# Three approximations for an electron–hole attraction

An electron and a hole attract each other in a polarizable semiconductor sheet, modelled with zero thickness. The constant $\kappa$ is the average of the dielectric constants above and below it. The solid curves show the strength $W(r)$ of the attraction. You may replace it by one of three simpler expressions:

- **L**, the logarithm (dashed)
- **C**, the Coulomb form $e^2/(\kappa r)$ (dash-dotted)
- **M**, the plain average $(L+C)/2$, which is not drawn

The dotted lines mark the mean electron–hole distances in the 1s and 2s states, calculated with the exact $W$ for a reduced mass of 0.2 electron masses.

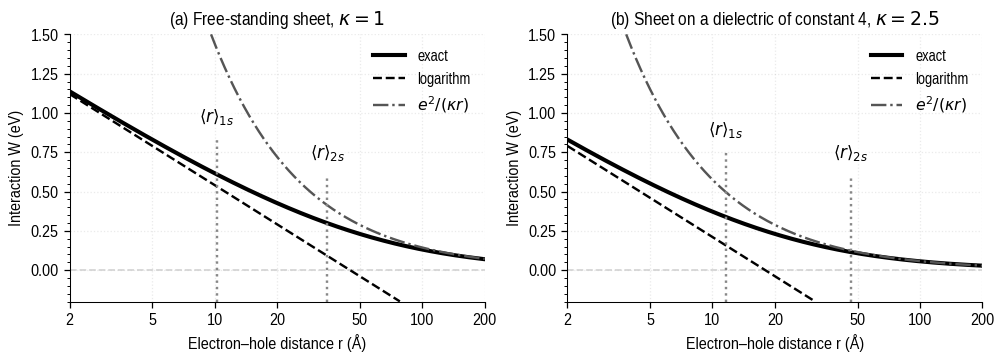

## Exercise

1. At a given distance, let $f=(W-L)/(C-L)$ be the fraction of the way from the dashed curve up to the dash-dotted one at which the solid curve lies. For which values of $f$ does each option have the smallest error?
2. Choose the best option at each of the four dotted lines.
3. In each panel, find the distance at which L and C are equally wrong. How does it change from (a) to (b), and how does the 1s marker change? Explain the difference, using the fact that $W=(e^2/r_0)\,w(\kappa r/r_0)$, where $r_0$ is a length belonging to the sheet alone.

## Solution

**1. A rule for the eye.** The solid curve lies between the other two, so L is too low and C too high. In units of the separation $C-L$, the errors are

$$
\text{L}: f,\qquad \text{C}: 1-f,\qquad \text{M}: \left|f-\tfrac12\right|.
$$

L and M tie at $f=\tfrac14$, M and C at $f=\tfrac34$. So L wins in the lowest quarter of the separation, M in the middle half and C in the top quarter.

**2. The four markers.** Three of them can be read directly, in eV:

| Marker | L | W | C | $f$ | Best |
|---|---|---|---|---|---|
| (a), 1s | 0.53 | 0.61 | 1.4 | 0.09 | L |
| (a), 2s | 0.09 | 0.30 | 0.41 | 0.66 | M |
| (b), 1s | 0.16 | 0.34 | 0.50 | 0.53 | M |

At the 2s marker in (b), the dashed line has already left the frame through the bottom. That is enough: $C-L$ exceeds 0.3 eV, while the solid and dash-dotted curves are less than 0.02 eV apart. Hence $f>0.9$, and C wins.

**3. Two lengths that move differently.** L and C are equally wrong where the solid curve runs halfway between them, at $f=\tfrac12$. In (a) this happens near 27 Å. In (b), follow the same halfway condition: it is met just to the left of the 1s marker, near 11 Å. The distance has shrunk by a factor of about 2.5, the ratio of the two $\kappa$ values.

The formula for $W$ explains this. The surroundings leave the energy scale $e^2/r_0$ alone and enter only through the product $\kappa r$. The same holds for L and C, which are the short- and long-distance limits of $W$. On a logarithmic axis, the three curves of (b) are therefore those of (a), slid to the left by a factor of 2.5 without any change of height.

The dotted lines do not slide with them. The size of the pair also depends on its kinetic energy, which sets a length of its own. With weaker attraction the 1s pair even grows a little, so its marker moves to the right. Relative to the halfway distance, it goes from about 0.4 to just above 1. The best option for 1s changes from L to M mainly because the curves have moved past the pair, and much less because the pair has grown.

**Where M should not be used.** These choices concern the value of $W$ at one distance. A bound state samples a range of distances, and M inherits half of the steep Coulomb rise. At 5 Å in (b), it gives about 0.8 eV, where the solid curve is at 0.55 eV. M is a good estimate near the halfway distance, but a poor potential to put into the equation for the 1s state.